# Will a bigger cell give a better band edge?

You can decide this without a new band calculation. A repeated cell samples the band only at certain $k$ points, so it usually misses the valley bottom and puts the band edge too high. Near the bottom, that error grows as the square of the miss distance $d$. Here are the valleys towards X from a tight-binding model of pure Si and Ge:

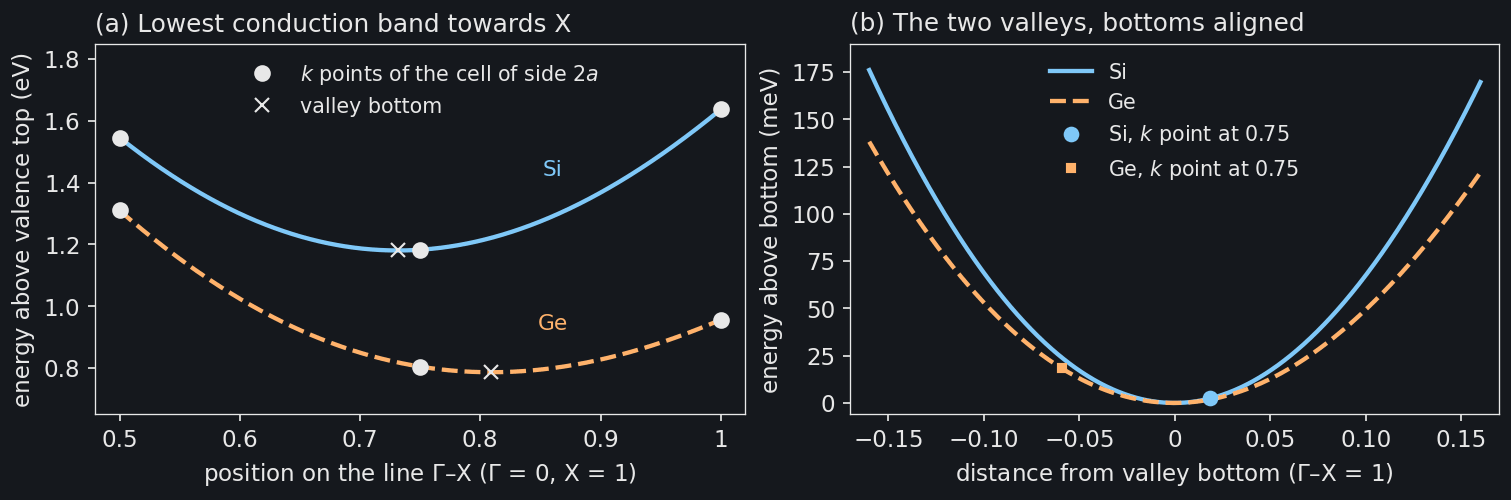

**Get the scale from (b).** At $d=+0.10$ the solid Si curve is about 70 meV up, so

$$\Delta E\approx 70\ \text{meV}\times\left(\frac{d}{0.10}\right)^2 .$$

Check it at 0.05: the curve should have dropped to a quarter of that height. Far out, the two arms of the dashed curve reach different heights, so keep the rule for small $d$.

**Now change the cell.** In (a), the white dots for side $2a$ are 0.25 apart. With side $3a$, sampled the same way, the spacing shrinks to $1/6$, and the dots near the valleys sit at 0.667 and 0.833.

The Si cross is at about 0.73, so the nearest new dot misses it by 0.063:

$$\Delta E\approx 70\times0.63^2\approx 28\ \text{meV}.$$

Compare that with the blue circle in (b). The larger cell makes the Si error roughly ten times worse, because the old dot happened to land close to the bottom.

**Your turn: Ge.** Read the dashed curve at $+0.10$, find the Ge cross in (a), and take its distance to the nearest new dot. You should get about 3 meV, well below the orange square. So the same change of cell helps Ge and hurts Si.

**For your decision:** halving the spacing cuts the *worst possible* miss error to a quarter, but the actual error depends on where the dots land. Use the valley position of your own model: real silicon has it near 0.85, not where this one does. For Ge, this tests only the valley towards X; the lowest conduction valley of germanium is at L.